Initial liquidus shift of tin by a dilute bismuth addition

Problem

A ball of pure tin with a mass of 0.48 mg is reflowed with a paste deposit. The metal in the deposit has a mass of 0.02 mg and contains 50 wt% Bi, the rest being tin. The two mix into a joint of uniform composition. The atomic masses are M_Sn = 118.71 amu and M_Bi = 208.98 amu.

Treat the joint as a model Sn–Bi alloy with three assumed parameters:

• melting temperature of the pure solvent, T_m = 500 K
• molar enthalpy of melting of the pure solvent, L = 7 kJ/mol
• equilibrium partition coefficient of Bi, k = x_S/x_L = 0.3

Here x_S and x_L are the mole fractions of Bi in the coexisting solid and liquid. All temperatures and limits found below belong to this model. The gas constant is R = 8.314 J/(mol K).

(a) Derive the initial slope of the liquidus and evaluate it per atomic percent (at%) and per weight percent (wt%).
(b) Find the liquidus shift of the joint.
(c) Find its solidus shift and its equilibrium freezing range.
(d) Taking L and k as independent of temperature, find the error of the straight-line results.
(e) With L and k again constant, find the largest paste mass that keeps the solidus at or above 490 K.

Premises and conventions

The joint is a closed binary system at constant pressure. It has two possible phases, the liquid and a substitutional solid solution of Bi in Sn, which meet in equilibrium at a flat interface. Bismuth obeys Henry's law in both phases over the compositions used.

The liquidus is the temperature at which a liquid of the joint's composition coexists with the first solid. The solidus is the temperature at which a solid of that composition coexists with the last liquid. A shift is ΔT = T − T_m, so a negative shift is a depression. L is the enthalpy of the liquid minus that of the solid and is positive.

Solution

(a) The initial slope

Step 1: chemical potentials. In either phase, Henry's law gives the molar chemical potential of Bi at mole fraction x as

μ_Bi = μ*_Bi(T) + RT ln x,

where the reference value μ*_Bi depends on the phase but not on x. At fixed temperature and pressure, the Gibbs–Duhem relation is

(1 − x) dμ_Sn + x dμ_Bi = 0.

Inserting dμ_Bi = RT dx/x gives dμ_Sn = −RT dx/(1 − x). Integration from pure tin, with chemical potential μ°_Sn, yields Raoult's law for the solvent:

μ_Sn = μ°_Sn(T) + RT ln(1 − x).   (1)

Step 2: equilibrium. Each component has the same chemical potential in both phases. For Bi this gives

x_S/x_L = exp[(μ*_Bi,liquid − μ*_Bi,solid)/(RT)] = k,

so k is fixed by the temperature. For Sn, equation (1) gives

ln(1 − x_S) − ln(1 − x_L) = g(T),   (2)

where g(T) = (μ°_Sn,liquid − μ°_Sn,solid)/(RT) is the Gibbs energy of melting of pure tin divided by RT. The pure phases coexist at T_m, so g(T_m) = 0. The Gibbs–Helmholtz relation supplies the derivative:

dg/dT = −L/(RT²).   (3)

Step 3: the dilute limit. Differentiate equation (2) with respect to x_L along the liquidus and use equation (3):

1/(1 − x_L) − [1/(1 − x_S)] dx_S/dx_L = −[L/(RT²)] dT/dx_L.

From x_S = k x_L we have dx_S/dx_L = k + x_L (dk/dT)(dT/dx_L). As x_L → 0, the second term vanishes, x_S tends to zero and T tends to T_m. The left side becomes 1 − k, and the initial slope is

m = dT/dx_L = −(R T_m²/L)(1 − k).   (4)

This limit contains the values of L and k at T_m, whether or not they vary with temperature. A solute that prefers the liquid (k < 1) lowers the liquidus, and one that prefers the solid (k > 1) raises it.

Step 4: numbers. The prefactor is a property of the solvent:

R T_m²/L = 8.314 J/(mol K) × (500 K)² / (7000 J/mol) = 297 K.

This is the change per unit mole fraction. One atomic percent is a hundredth of that unit, so the model tin has a slope of −2.97(1 − k) K per at% of solute. For the assumed k of Bi,

m = −297 K × (1 − 0.3) = −208 K, or −2.08 K per at%.

A mass fraction w of Bi corresponds to the mole fraction

x = (w/M_Bi) / [w/M_Bi + (1 − w)/M_Sn].   (5)

As w → 0, dx/dw tends to M_Sn/M_Bi = 0.568. The initial slope on a mass basis is therefore m M_Sn/M_Bi, or −1.18 K per wt%. It is smaller in magnitude than the slope per at% because Bi is the heavier atom.

(b) Liquidus shift of the joint

All the bismuth comes from the paste, so the mass fraction in the joint is

w_0 = 50 wt% × 0.02 mg / (0.48 mg + 0.02 mg) = 2 wt%.

Equation (5) converts this to x_0 = 0.0115, or 1.15 at%. At the liquidus x_L = x_0, and to first order in x_0,

ΔT_liq = m x_0 = −208 K × 0.0115 = −2.38 K.

The liquidus lies at 497.6 K. The first solid contains k x_0 = 0.344 at% Bi.

(c) Solidus shift and freezing range

At the solidus the solid holds the whole Bi content, so x_S = x_0. The last liquid then has x_L = x_0/k, or 3.82 at%. This liquid lies on the same liquidus line, which gives

ΔT_sol = m x_0/k = −208 K × 0.0382 = −7.94 K.

The solidus lies at 492.1 K. The equilibrium freezing range is the difference between the two shifts:

ΔT_liq − ΔT_sol = (R T_m²/L) x_0 (1 − k)²/k = 5.56 K.

(d) Error of the straight line

For constant L, equation (3) integrates to g = (L/R)(1/T − 1/T_m). With x_S = k x_L, equation (2) becomes

ln[(1 − k x_L)/(1 − x_L)] = (L/R)(1/T − 1/T_m).   (6)

Define the pure number θ = R T_m/L = 0.594 and solve for the temperature:

T = T_m / (1 + θ ln[(1 − k x_L)/(1 − x_L)]).   (7)

The logarithm expands as (1 − k)x_L + (1 − k²)x_L²/2 + …, and 1/(1 + z) = 1 − z + z² − …. Collecting terms through second order gives

ΔT = m x_L (1 + b x_L + …), with b = (1 + k)/2 − θ(1 − k) = 0.234.

The leading relative correction to the straight line is thus b x_L. It amounts to 0.27% at the liquidus and 0.89% at the solidus, where the liquid is richer in Bi.

Evaluating equation (7) directly at x_L = x_0 and x_L = x_0/k gives shifts of −2.39 K and −8.01 K. Both straight-line shifts agree with these to better than 1%.

Evaluating equation (7) at x_L = x and x_L = x/k for other Bi contents x traces the liquidus and solidus of the model, plotted with their straight-line approximations for T_m = 500 K, L = 7 kJ/mol and k = 0.3. The liquidus is barely distinguishable from its straight line, while the solidus bends slightly below its own as x grows. The gap between liquidus and solidus at x_0 is the freezing range of the joint, and the horizontal line marks the lowest solidus allowed in part (e), T_min = 490 K.

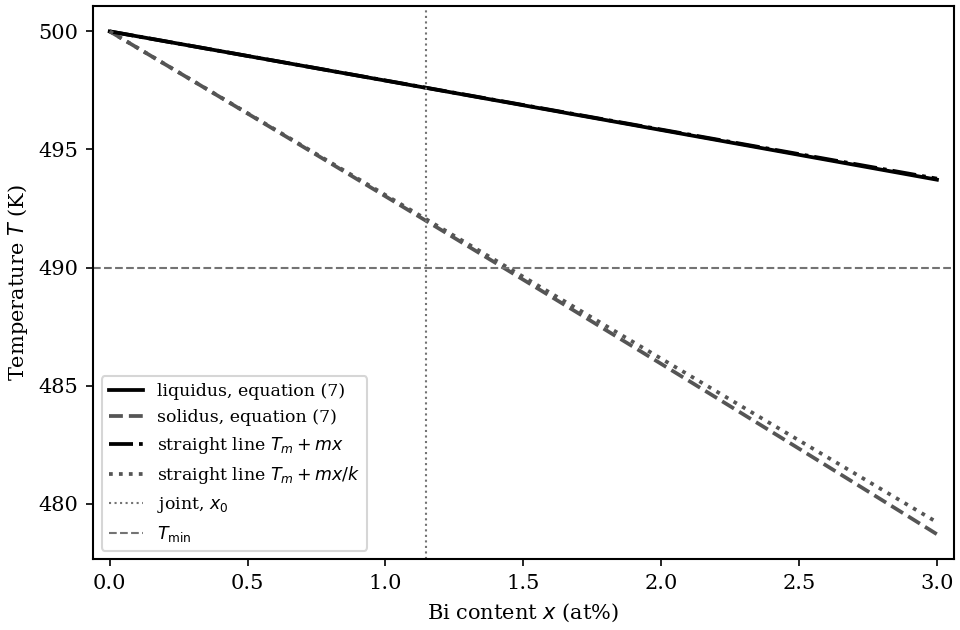

(e) Largest paste mass

The logarithm in equation (7) has the derivative (1 − k)/[(1 − x_L)(1 − k x_L)], which is positive for k < 1. The solidus therefore falls steadily as Bi is added, and the limit is reached when it equals T_min = 490 K.

At that temperature, define

Q = exp[(L/R)(1/T_min − 1/T_m)] = 1.0350.

Equation (6) reads (1 − k x_L)/(1 − x_L) = Q, so x_L = (Q − 1)/(Q − k). At the solidus the joint's composition is that of the solid:

x_max = k(Q − 1)/(Q − k) = 1.43 at%.

Inverting equation (5) gives

w_max = x_max M_Bi / [x_max M_Bi + (1 − x_max) M_Sn] = 2.49 wt%.

For a ball of mass B and paste metal of mass P with Bi fraction w_P, the mass balance is w_max (B + P) = w_P P. Hence

P = B w_max/(w_P − w_max) = 0.48 mg × 2.49 / (50 − 2.49) = 0.0251 mg.

The stated deposit of 0.02 mg meets the requirement. Its metal mass can grow by 26% before the solidus of the model joint falls to 490 K.